# Electron transfer at the moment of a level crossing

When two electronic levels sweep through each other, symmetry seems to fix the timing of the transfer: half should be complete when the levels cross. We tested this for a model of a slow silicon ion (1000 eV) approaching a phosphorus atom in InP. The electron starts on level 1, which belongs to the ion. Its energy relative to level 2, on the host, changes at a constant 4.15 eV/fs, and a constant coupling $V$ mixes the two. The sweep rate and couplings are model inputs, not data for InP.

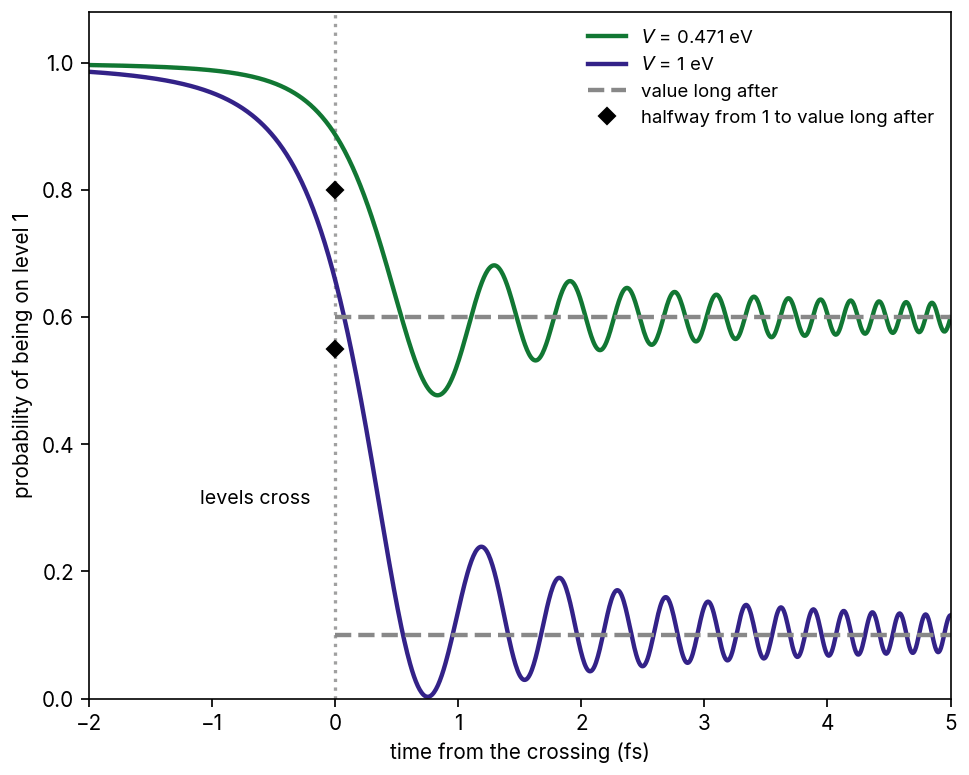

**Figure 1.** Probability that the electron is on level 1 during a single passage, from numerical solution of the two-level Schrödinger equation for two couplings $V$. Dotted line: instant at which the uncoupled levels cross. Dashed lines: probabilities long after the crossing. Diamonds: where each curve would meet the dotted line if half of its final transfer were then complete.

Both curves pass above their diamonds, so in both cases less than half of the final transfer has taken place at the crossing. For the weaker coupling (green), the probability on the dotted line is about 0.89, and it settles around 0.60. The share already transferred is therefore $(1-0.89)/(1-0.60)\approx0.28$, little more than a quarter. The same reading on the blue curve gives a larger share.

The symmetry is real, but it applies to the amplitude. For weak coupling, level 1 is hardly depleted, and the times before and after the crossing feed equal contributions, with equal phase, into the amplitude on level 2. At the crossing this amplitude is half its final value, and its square is one quarter of the final probability. The green curve is already close to this limit. In the opposite limit of very strong coupling, the electron follows the lower adiabatic state, which is an equal mixture of both levels at the crossing and becomes pure level 2 afterwards. Only there does the share reach one half.

The remaining transfer does not simply run to completion either. Each curve falls through its dashed line and then swings about it, so level 2 temporarily holds more than it will keep. The swings quicken because the relative phase of the levels advances faster as their energies separate. They describe an ideal, isolated crossing: in a head-on collision the pair would reach its turning point only about 0.10 nm beyond the crossing, little more than 1 fs later at the initial speed, and would then pass through the crossing again.